\section{The question and the premises}

A silicon atom can leave a fluorinated surface as SiF$_2$, with two fluorine atoms, or as SiF$_4$, with four. The split between the two products fixes how much fluorine the surface consumes for each silicon atom removed. This tutorial derives the split from a competition between two events at a surface SiF$_2$ group, and then follows its effect on fluorine consumption, etch rate and temperature dependence. The derivation ends with a model of polysilicon etched by fluorine atoms from a remote NF$_3$ plasma.

The premises are these.

\begin{enumerate}
\item Fluorine atoms from the gas are the sole reactant at the surface. Ions, F$_2$, NF$_3$ and its other fragments do not react there.
\item Each exposed silicon atom is a site that carries $j=0,1,2$ or $3$ fluorine atoms. Sites act independently of each other.
\item At a constant atom flux $\Phi$ (atoms per area and time), a site in state $j$ gains one fluorine atom with the rate $c_j\Phi$. The constant $c_j$ has the dimension of an area and is an effective reaction cross-section. For the decisive state $j=2$ we write $c_2=c$.
\item A site in state 2 can also desorb as SiF$_2$, with the rate $k_d$.
\item A site in state 3 cannot lose fluorine or desorb as it stands. Its next fluorine atom turns it into SiF$_4$, which leaves at once.
\item When a silicon atom leaves, one new silicon atom without fluorine is exposed in its place. The number of sites per area, $N_s$, is therefore constant.
\item Products that have left do not return to the surface.
\end{enumerate}

All rates are probabilities per unit time for one site, and they do not depend on how long the site has been in its present state. The cycle of a site is thus
\begin{equation}
0\;\xrightarrow{c_0\Phi}\;1\;\xrightarrow{c_1\Phi}\;2\;
\begin{cases}
\xrightarrow{\;k_d\;}\;\text{SiF}_2\text{ leaves, new site in state }0,\\[2pt]
\xrightarrow{\;c\Phi\;}\;3\;\xrightarrow{c_3\Phi}\;\text{SiF}_4\text{ leaves, new site in state }0.
\end{cases}
\label{eq:cycle}
\end{equation}

\section{The fate of one SiF$_2$ group}

Let a group enter state 2 at time $t=0$, and let $S(t)$ be the probability that it is still in that state at time $t$. During a short interval $dt$ it desorbs with probability $k_d\,dt$ and is fluorinated with probability $c\Phi\,dt$. The probability that both happen in the interval is of order $dt^2$ and drops out as $dt\to0$. The two loss rates therefore add:
\begin{equation}
\frac{dS}{dt}=-(k_d+c\Phi)\,S,\qquad S(0)=1,
\end{equation}
with the solution
\begin{equation}
S(t)=e^{-(k_d+c\Phi)t}.
\label{eq:survival}
\end{equation}

To desorb between $t$ and $t+dt$, the group must have survived until $t$ and then desorb. The probability of this is $k_d S(t)\,dt$. Desorption at different times is a set of mutually exclusive outcomes, so their probabilities are summed. The probability $f$ that the group ends as SiF$_2$ is
\begin{equation}
f=\int_0^\infty k_d\,e^{-(k_d+c\Phi)t}\,dt=\frac{k_d}{k_d+c\Phi}.
\label{eq:f}
\end{equation}
The same integral with $c\Phi$ in place of the prefactor $k_d$ gives the probability of fluorination,
\begin{equation}
1-f=\frac{c\Phi}{k_d+c\Phi}.
\label{eq:onemf}
\end{equation}
By premise 5 a group that has taken this branch ends as SiF$_4$.

The mean time spent in state 2 follows from the distribution of exit times, whose density is $(k_d+c\Phi)S(t)$:
\begin{equation}
\int_0^\infty t\,(k_d+c\Phi)\,e^{-(k_d+c\Phi)t}\,dt=\frac{1}{k_d+c\Phi}.
\end{equation}
This time is the same for groups that desorb and for groups that are fluorinated, because the ratio of the two exit rates does not change with $t$. The branch taken is independent of the waiting time.

It helps to define the crossover flux
\begin{equation}
\Phi_{1/2}=\frac{k_d}{c},\qquad f=\frac{1}{1+\Phi/\Phi_{1/2}}.
\label{eq:half}
\end{equation}
At $\Phi=\Phi_{1/2}$ the two branches are equally likely. Far below it SiF$_2$ dominates, and far above it SiF$_4$ dominates.

\section{From one group to the product stream}

The probability in Eq.~\eqref{eq:f} belongs to a single group. To show that it is also the SiF$_2$ fraction of the product stream, we need the populations in the steady state. Let $\theta_j$ be the fraction of sites in state $j$, with
\begin{equation}
\theta_0+\theta_1+\theta_2+\theta_3=1.
\label{eq:norm}
\end{equation}
Let $r$ be the number of silicon atoms removed per site and time. Silicon leaves through both exits of the cycle, so
\begin{equation}
r=k_d\theta_2+c_3\Phi\theta_3.
\label{eq:rdef}
\end{equation}

In the steady state every population is constant, and gain equals loss. For states 1, 2 and 3 this means
\begin{align}
c_0\Phi\theta_0&=c_1\Phi\theta_1,\label{eq:b1}\\
c_1\Phi\theta_1&=(k_d+c\Phi)\theta_2,\label{eq:b2}\\
c\Phi\theta_2&=c_3\Phi\theta_3.\label{eq:b3}
\end{align}
Inserting Eq.~\eqref{eq:b3} into Eq.~\eqref{eq:rdef} gives
\begin{equation}
r=(k_d+c\Phi)\theta_2.
\label{eq:r2}
\end{equation}
The SiF$_2$ part of the removal rate is $k_d\theta_2$. Its share is
\begin{equation}
\frac{k_d\theta_2}{r}=\frac{k_d}{k_d+c\Phi}=f.
\end{equation}
The population $\theta_2$ has cancelled. The branching therefore does not depend on $c_0$, $c_1$ or $c_3$, although each of these affects how many SiF$_2$ groups are present. Since each product molecule contains one silicon atom, $f$ is both the mole fraction of SiF$_2$ among the primary products and the fraction of silicon removed in that form.

\section{Fluorine consumed per silicon atom}

Let $s$ be the number of fluorine atoms that the surface consumes per silicon atom removed. The first way to find it is to count fluorine in the products. In the steady state the fluorine stored on the surface is constant, so all fluorine taken up leaves with the products:
\begin{equation}
s=2f+4(1-f)=4-2f.
\label{eq:s}
\end{equation}

The second way is to count arrivals. Each transition driven by the flux takes up one atom, so the uptake per site and time is
\begin{equation}
u=\Phi\,(c_0\theta_0+c_1\theta_1+c\,\theta_2+c_3\theta_3).
\label{eq:u}
\end{equation}
By Eqs.~\eqref{eq:b1}, \eqref{eq:b2} and \eqref{eq:r2} each of the first two terms equals $r$. By Eqs.~\eqref{eq:b3}, \eqref{eq:r2} and \eqref{eq:onemf} each of the last two equals $(1-f)r$. Hence
\begin{equation}
u=r+r+(1-f)r+(1-f)r=(4-2f)\,r,
\end{equation}
which agrees with Eq.~\eqref{eq:s}. Written with the rates,
\begin{equation}
s=\frac{2k_d+4c\Phi}{k_d+c\Phi}.
\end{equation}
The consumption rises from 2 at vanishing flux to 4 at infinite flux, and equals 3 at the crossover flux.

\subsection{Surface consumption and chamber consumption}

Equation~\eqref{eq:s} counts fluorine consumed at the surface. Suppose that a fraction $g$ of the desorbed SiF$_2$ later takes up two fluorine atoms in the gas or on a chamber wall and becomes SiF$_4$. This adds $2gf$ atoms per removed silicon atom, and the chamber as a whole consumes
\begin{equation}
s_{\text{ch}}=4-2f+2gf=4-2f(1-g).
\label{eq:chamber}
\end{equation}
For $g=1$ this is 4, whatever the branching at the surface. If the remaining SiF$_2$ and all SiF$_4$ reach a downstream analyser unchanged, the SiF$_2$ fraction measured there is $f(1-g)$, which equals $f$ for $g=0$.

\subsection{Reading the branching from a fluorine balance}

If $s$ is known at a known flux, Eq.~\eqref{eq:s} can be inverted:
\begin{equation}
f=\frac{4-s}{2},\qquad \frac{k_d}{c}=\Phi\,\frac{f}{1-f}=\Phi\,\frac{4-s}{s-2},\qquad 2<s<4.
\end{equation}
One balance gives the ratio $k_d/c$, but not the two constants separately.

An engineer who infers silicon removal from surface fluorine uptake $U$ and assumes pure SiF$_4$ obtains $U/4$. The removal in the present model is $U/(4-2f)$. The ratio of the inferred to the modelled value is
\begin{equation}
\frac{U/4}{U/(4-2f)}=1-\frac f2,
\label{eq:error}
\end{equation}
so the assumption underestimates the removed silicon by the fraction $f/2$.

\section{Etch rate and its dependence on flux}

The populations follow from the balances. Equations~\eqref{eq:b1} to \eqref{eq:r2} give
\begin{equation}
\theta_0=\frac{r}{c_0\Phi},\quad
\theta_1=\frac{r}{c_1\Phi},\quad
\theta_2=\frac{r}{k_d+c\Phi},\quad
\theta_3=\frac{c}{c_3}\,\frac{r}{k_d+c\Phi}.
\label{eq:theta}
\end{equation}
Their sum is 1, so
\begin{equation}
\frac1r=\frac1\Phi\left(\frac1{c_0}+\frac1{c_1}\right)+\frac{1+c/c_3}{k_d+c\Phi}.
\label{eq:r}
\end{equation}
The right-hand side is the mean time per removed silicon atom. It contains the waits in states 0, 1 and 2, and the wait in state 3 weighted with the probability $1-f$ of getting there. Both terms fall as $\Phi$ grows, so the etch rate rises with flux.

The removal per incident atom behaves differently. Multiplying Eq.~\eqref{eq:r} by $\Phi$ and inverting gives
\begin{equation}
\frac r\Phi=\left[\frac1{c_0}+\frac1{c_1}+\left(1+\frac c{c_3}\right)\frac{\Phi}{k_d+c\Phi}\right]^{-1}.
\label{eq:yield}
\end{equation}
The derivative of $\Phi/(k_d+c\Phi)$ is $k_d/(k_d+c\Phi)^2$, which is positive. The bracket therefore grows with flux and $r/\Phi$ falls. Its limits are
\begin{equation}
\frac r\Phi\to\frac{1}{1/c_0+1/c_1}\quad(\Phi\to0),\qquad
\frac r\Phi\to\frac{1}{1/c_0+1/c_1+1/c+1/c_3}\quad(\Phi\to\infty).
\end{equation}
The etch rate is proportional to flux in both limits, with a smaller slope at high flux. At low flux two fluorination steps suffice for removal. At high flux four are needed, and their waiting times add.

The branching also has a consequence for the amount of SiF$_2$ produced. Its production rate per site is
\begin{equation}
fr=\frac{k_d}{\dfrac{k_d}{\Phi}\left(\dfrac1{c_0}+\dfrac1{c_1}\right)+\dfrac c{c_0}+\dfrac c{c_1}+1+\dfrac c{c_3}}.
\label{eq:sif2}
\end{equation}
As $\Phi$ grows, the first term of the denominator falls and $fr$ rises towards a finite limit. The SiF$_2$ fraction declines because SiF$_4$ production grows faster, and not because less SiF$_2$ leaves the surface.

For a film with $n_{\text{Si}}$ silicon atoms per volume, a surface loses $N_sr$ atoms per area and time. Its thickness therefore decreases at the speed
\begin{equation}
v=\frac{N_s r}{n_{\text{Si}}},
\label{eq:v}
\end{equation}
and the probability that an incident fluorine atom is consumed is
\begin{equation}
\varepsilon=\frac{N_s(4-2f)\,r}{\Phi}.
\label{eq:eps}
\end{equation}

\section{What irreversibility contributes}

Premise 5 makes the first fluorination of SiF$_2$ decisive. To see its role, relax it: let a site in state 3 return to state 2 with the rate $k_r$, releasing one fluorine atom to the gas. A site in state 3 then returns, rather than going on to SiF$_4$, with probability
\begin{equation}
b=\frac{k_r}{k_r+c_3\Phi}.
\end{equation}
The silicon atom can leave as SiF$_2$ on its first stay in state 2, or after one return, or after two, and so on. Each return requires fluorination, with probability $1-f$, followed by loss of fluorine, with probability $b$. Summing the geometric series gives the new SiF$_2$ fraction
\begin{equation}
q=\sum_{n=0}^{\infty} f\,\bigl[(1-f)b\bigr]^n=\frac{f}{1-(1-f)b}=\frac{k_d}{k_d+c\Phi(1-b)}.
\label{eq:q}
\end{equation}
Reversal reduces the effective fluorination rate by the factor $1-b$ and raises the SiF$_2$ fraction. For $k_r=0$ we have $b=0$, and Eq.~\eqref{eq:f} is recovered. The net fluorine consumption, with released atoms counted as returned, is $4-2q$ by the same product count as before. The rest of the text keeps premise 5.

\section{Flux and temperature as control variables}

\subsection{Flux from partial pressure}

Let fluorine atoms of mass $m$ and partial pressure $p$ approach the surface with a Maxwell velocity distribution at temperature $T$. Their number density is $p/(k_BT)$. Atoms with normal velocity $v_z>0$ towards the surface contribute their density times $v_z$ to the flux:
\begin{equation}
\Phi=\frac{p}{k_BT}\int_0^\infty v_z\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv_z^2/(2k_BT)}\,dv_z
=\frac{p}{\sqrt{2\pi mk_BT}}.
\label{eq:flux}
\end{equation}

\subsection{Sensitivity of the branching}

The ratio of the two product streams is
\begin{equation}
\frac{f}{1-f}=\frac{k_d}{c\Phi}.
\label{eq:odds}
\end{equation}
The differential of $\ln[f/(1-f)]$ is $df/[f(1-f)]$. At constant temperature this gives
\begin{equation}
\frac{df}{d\ln\Phi}=-f(1-f).
\end{equation}
The magnitude of this sensitivity is largest at $f=1/2$, which is the crossover flux.

For the temperature dependence, let both constants follow Arrhenius laws with temperature-independent prefactors,
\begin{equation}
k_d=\nu\,e^{-E_d/(k_BT)},\qquad c=c_\infty\,e^{-E_c/(k_BT)},
\end{equation}
and let gas and wafer share the temperature $T$. At fixed partial pressure Eq.~\eqref{eq:flux} makes $\Phi$ proportional to $T^{-1/2}$. Taking the logarithm of Eq.~\eqref{eq:odds} and differentiating gives
\begin{equation}
\left(\frac{\partial f}{\partial T}\right)_p=f(1-f)\left[\frac{E_d-E_c}{k_BT^2}+\frac1{2T}\right].
\label{eq:dfdT}
\end{equation}
The first term is the difference of the two activation energies at work. The second comes from the decrease of the flux. If $E_d>E_c$, heating at fixed pressure shifts the product towards SiF$_2$ and lowers the fluorine consumed per silicon atom, since $ds=-2\,df$.

\section{Illustration: remote NF$_3$ etching of polysilicon}

Consider a model polysilicon film of thickness 100 nm at 450 K. A remote NF$_3$ plasma supplies fluorine atoms at a partial pressure of 10 Pa above the wafer. The gas is taken to have the wafer temperature, and the atomic mass of fluorine is 19 amu. The remaining parameters are assumed values of the model:

\begin{itemize}
\item desorption rate at the wafer temperature: $k_d=$ 20 s$^{-1}$;
\item cross-sections at the wafer temperature: $c_0=$ 0.1 \AA$^2$, $c_1=$ 0.1 \AA$^2$, $c=$ 0.02 \AA$^2$ and $c_3=$ 0.03 \AA$^2$;
\item activation energies: $E_d=$ 1.05 eV and $E_c=$ 0.1 eV;
\item site density: $N_s=$ 7 nm$^{-2}$;
\item atomic density of the film: $n_{\text{Si}}=$ 50 nm$^{-3}$.
\end{itemize}

\textbf{Flux and competing rates.} Equation~\eqref{eq:flux} gives $\Phi=$ 285 nm$^{-2}$\,ms$^{-1}$. A surface SiF$_2$ group is then fluorinated at the rate $c\Phi=$ 57.0 s$^{-1}$, in competition with the assumed desorption rate.

\textbf{Branching and fluorine consumption.} From Eq.~\eqref{eq:f} the SiF$_2$ fraction is $f=$ 0.260, and the SiF$_4$ fraction is 0.740. The surface consumes $s=4-2f=$ 3.48 fluorine atoms per silicon atom removed. Each NF$_3$ molecule contains three fluorine atoms, so at least $s/3=$ 1.16 NF$_3$ molecules are needed per silicon atom. Inferring silicon removal from surface fluorine uptake under the assumption of pure SiF$_4$ would give a value too low by 13.0 per cent, by Eq.~\eqref{eq:error}.

\textbf{Etch rate.} Equation~\eqref{eq:r} gives $r=$ 34.9 s$^{-1}$ per site. By Eq.~\eqref{eq:v} the film is etched at 4.88 nm/s and clears in 20.5 s. The probability that an incident fluorine atom is consumed is $\varepsilon=$ 0.00298, from Eq.~\eqref{eq:eps}.

SiF$_2$ production levels off as the fluorine partial pressure rises, while SiF$_4$ production keeps growing and overtakes it at 3.51 Pa, where $\Phi=\Phi_{1/2}$. The curves show the two production rates per site, $fr$ and $(1-f)r$, at 450 K, with $k_d$ and the four cross-sections fixed at the values listed above.

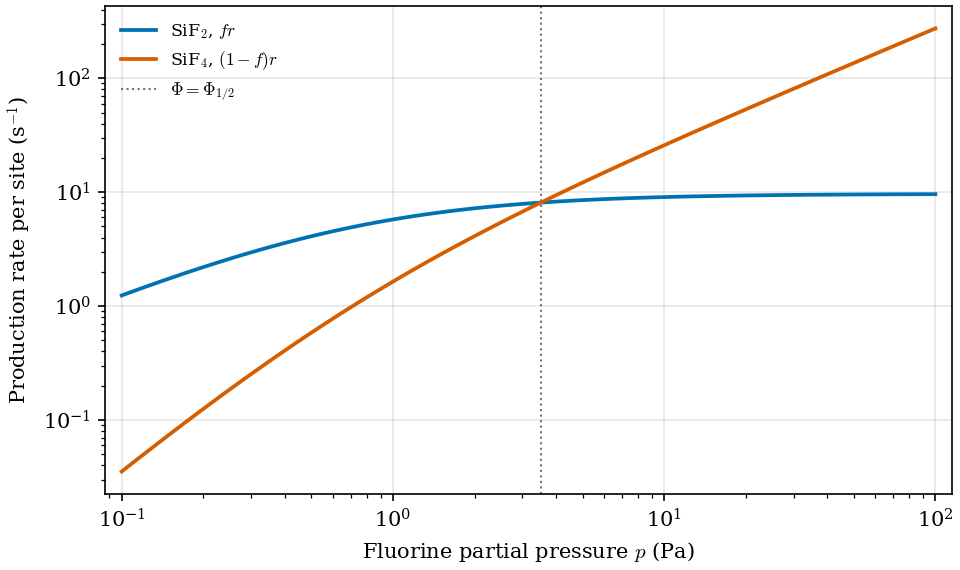

\textbf{Response to the controls.} If the fluorine partial pressure is doubled at the same temperature, $f$ falls to 0.149 and the consumption rises to 3.70 fluorine atoms per silicon atom. The etch rate grows by a factor of 1.80, which is less than two, as Eq.~\eqref{eq:yield} requires. At the original pressure, Eq.~\eqref{eq:dfdT} gives a slope of 0.0107 K$^{-1}$ for the SiF$_2$ fraction. For this model film, more fluorine thus speeds up the etch but spends more fluorine on each silicon atom, while a hotter wafer spends less.